# Finding a field's direction from its birefringence

**Examiner:** A GaAs crystal sits in a uniform field of 0.10 MV/cm. The field lies in the $(1\bar10)$ plane, at an unknown angle $\beta$ from [001]. You send light through in that same plane, at an angle $\theta$ from [001]. Which polarizations travel unchanged?

**Student:** The plane is a mirror plane of the crystal, and a field lying in it leaves the mirror intact. So one polarization is across the plane, s, and the other in it, p.

**Examiner:** What sets their index difference?

**Student:** The linear electro-optic effect. With $n$ the unbiased index, $r_{41}$ the single coefficient and $E$ the field strength, projecting the impermeability change on the two polarizations gives, to first order,

$$n_s-n_p=\tfrac12 n^3r_{41}E\left[\cos\beta\,(1+\cos^2\theta)-\sin\beta\,\sin2\theta\right].$$

One coefficient suffices if the crystal is entirely free to strain or entirely clamped.

**Examiner:** Assume that it is. Here are curves calculated from that expression with rough GaAs values. Find $\beta$ for the black one.

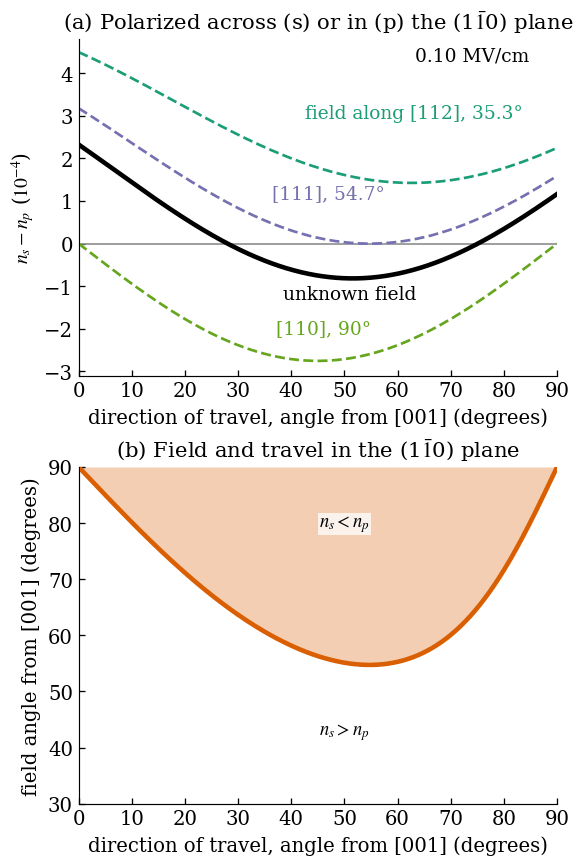

**Student:** The [111] curve has its minimum where the light travels along the field. The black minimum is near 52°, so the field is at 52°.

**Examiner:** Test that rule on the teal and green curves. Compare each minimum with the field angle printed beside the curve.

**Student:** Neither agrees. From teal to green the field swings away from [001], while the minimum moves back towards it. The match at [111] comes from the threefold axis, and I can't carry it to other directions. Panel (b) also rules out my answer: a horizontal line at 52° never enters the shaded region, yet the black curve goes below zero.

**Examiner:** Then what does the black curve offer that is safer than its minimum?

**Student:** Its two zeros. Setting the bracket to zero and dividing by $\cos\beta\cos^2\theta$ gives

$$\tan^2\theta-2\tan\beta\,\tan\theta+2=0.$$

The sum of the two roots is $2\tan\beta$. I read the crossings at about 28° and 75°, so

$$\tan\beta\approx\frac{0.53+3.73}{2}=2.13,\qquad \beta\approx65^\circ.$$

In panel (b), the boundary stands at this same height above both crossing angles.

**Examiner:** Did you need the field strength?

**Student:** No. $E$, $r_{41}$ and $n$ only stretch the curve vertically, which leaves the zeros in place.

**Examiner:** You used the sum of the roots. What does their product say?

**Student:** It is 2, whatever the field direction. My readings give $0.53\times3.73\approx1.98$. So the two crossings aren't independent: one would have fixed $\beta$, and the second checks the model. In an experiment, a product clearly different from 2 would point to something outside this expression, such as a built-in birefringence, or to a misaligned field or beam.

**Examiner:** Could the two ends of the black curve replace the zeros?

**Student:** Their ratio couldn't. At 0° and 90° the $\sin2\theta$ term vanishes, leaving $2\cos\beta$ and $\cos\beta$. The left end is twice as high as the right for the teal, blue and black curves alike. One end height would give $\beta$, but only if I trusted the values of $E$, $r_{41}$ and $n$.

**Examiner:** What are the crossings, physically?

**Student:** Directions in which both polarizations have the same index: the two optic axes of a biaxial crystal. As the field turns towards [111], they close up, and at [111] they merge where the blue curve touches zero. The crystal is then uniaxial.

**Examiner:** And the teal curve, which never reaches zero?

**Student:** That crystal is biaxial too, but its optic axes have left the plane we are scanning.

**Examiner:** Last question. I reverse the unknown field. What happens to your answer?

**Student:** The black curve turns upside down and its zeros stay put. They give the line along which the field lies. The sign at the left edge gives the sense: positive there means a field component along $+[001]$, provided the crystal's polarity is known, with axes chosen so that $r_{41}>0$.